# Does a stronger plasma spread a charging disturbance farther over photoresist, or confine it?

I am modelling a photoresist top surface with an assumed sheet resistance $R_s$ = 10¹⁴ Ω per square, under an ion current density $J_i$ = 1 mA/cm² and an assumed electron temperature $T_e$ = 3 V. A straight trench edge feeds it an assumed positive current per unit length $K_0$ = 10⁻⁸ A/m. How do the height and reach of the potential disturbance respond if I double the ion current, double $T_e$, divide $R_s$ by 100, or double the electron supply?

## Answer

**Model.** Take a uniform ohmic sheet at $x\ge0$ in steady state, with no leakage through the resist. Measure its potential $V$ from the plasma, and $T_e$ in volts. The ion current is constant, while retarded Maxwellian electrons deliver a current density of magnitude $J_{e0}e^{V/T_e}$, with $J_{e0}$ large enough that $V<0$ throughout. The two balance at the floating potential $V_f=-T_e\ln(J_{e0}/J_i)$.

With $u=V-V_f$, the sheet current is $K=-u'/R_s$. Charge conservation, $K'=J_i(1-e^{u/T_e})$, gives

$$u''=R_sJ_i\left(e^{u/T_e}-1\right).$$

For $|u|\ll T_e$ this becomes $u''=u/L^2$. The decaying solution with $K(0)=K_0$ is

$$u=u_0e^{-x/L},\qquad L=\sqrt{\frac{T_e}{R_sJ_i}},\qquad u_0=K_0\sqrt{\frac{R_sT_e}{J_i}}.$$

**Reasoning.** A slightly positive patch collects extra electrons, so the plasma drains it through a conductance per area $g=J_i/T_e$. This competes with lateral conduction to set the healing length $L=1/\sqrt{R_sg}$. Change one parameter at a time, keeping $K_0$ fixed and measuring $u$ from the new floating potential.

- **More ion current** raises the balancing electron current and hence $g$. The disturbance becomes shorter and lower.
- **Hotter electrons** respond less to a given potential step, so $g$ falls. The disturbance becomes longer and higher.
- **Lower sheet resistance** carries the current farther before it drains. The plasma must still remove all of $K_0$, so the area $\int_0^\infty u\,dx=K_0/g$ is fixed, and the disturbance becomes longer but lower.
- **More electron supply** $J_{e0}$ drives $V_f$ down until the electron current again equals $J_i$. Neither $g$ nor the disturbance changes.

**Calculation.** The last column gives $u$ at $x$ = 200 nm.

| Case | $L$ (nm) | $u_0$ (mV) | $u(x)$ (mV) |
|---|---|---|---|
| Baseline | 54.8 | 54.8 | 1.42 |
| $2J_i$ | 38.7 | 38.7 | 0.221 |
| $2T_e$ | 77.5 | 77.5 | 5.86 |
| $R_s/100$ | 548 | 5.48 | 3.80 |
| $2J_{e0}$ | 54.8 | 54.8 | 1.42 |

Doubling $J_i$ cuts both $L$ and $u_0$ by 29.3%, and doubling $T_e$ raises both by 41.4%. Doubling $J_{e0}$ lowers $V_f$ by $T_e\ln2$ = 2.08 V.

Dividing $R_s$ by 100 multiplies $L$ by 10 and divides $u_0$ by 10. In terms of the baseline values, the old and new profiles cross where $e^{-x/L}=\tfrac1{10}e^{-x/(10L)}$, that is, at $x=\tfrac{10}{9}L\ln10$ = 140 nm. The more conductive surface has the smaller disturbance inside this distance and the larger one beyond it.

This crossing shows up when the profiles $u=u_0e^{-x/L}$ for the cases in the table, all with $K_0$ = 10⁻⁸ A/m, are plotted on a logarithmic scale, where each is a straight line that starts at $u_0$ and falls more steeply the shorter $L$ is. The $R_s/100$ line starts lowest but falls most slowly, and meets the baseline at 140 nm. The $2J_i$ line stays below the baseline and the $2T_e$ line above it at every distance, so more ion current confines the disturbance while hotter electrons spread it.

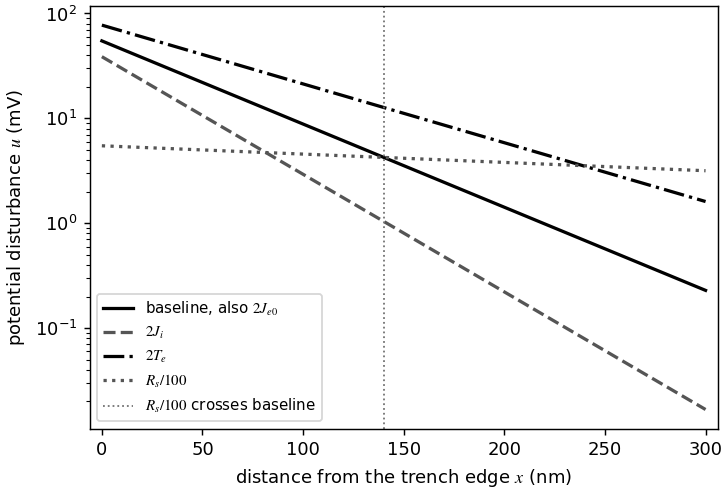

**Checking the linearisation.** The baseline has the largest $u_0/T_e$ in the table, 0.0183. Multiplying the nonlinear equation by $u'$ and integrating from the edge to infinity gives

$$R_sK_0^2=2J_iT_e\left(e^{\psi}-1-\psi\right),\qquad \psi=\frac{u(0)}{T_e}.$$

Its positive root gives a baseline edge potential of 54.6 mV, which is 0.30% below the linear result.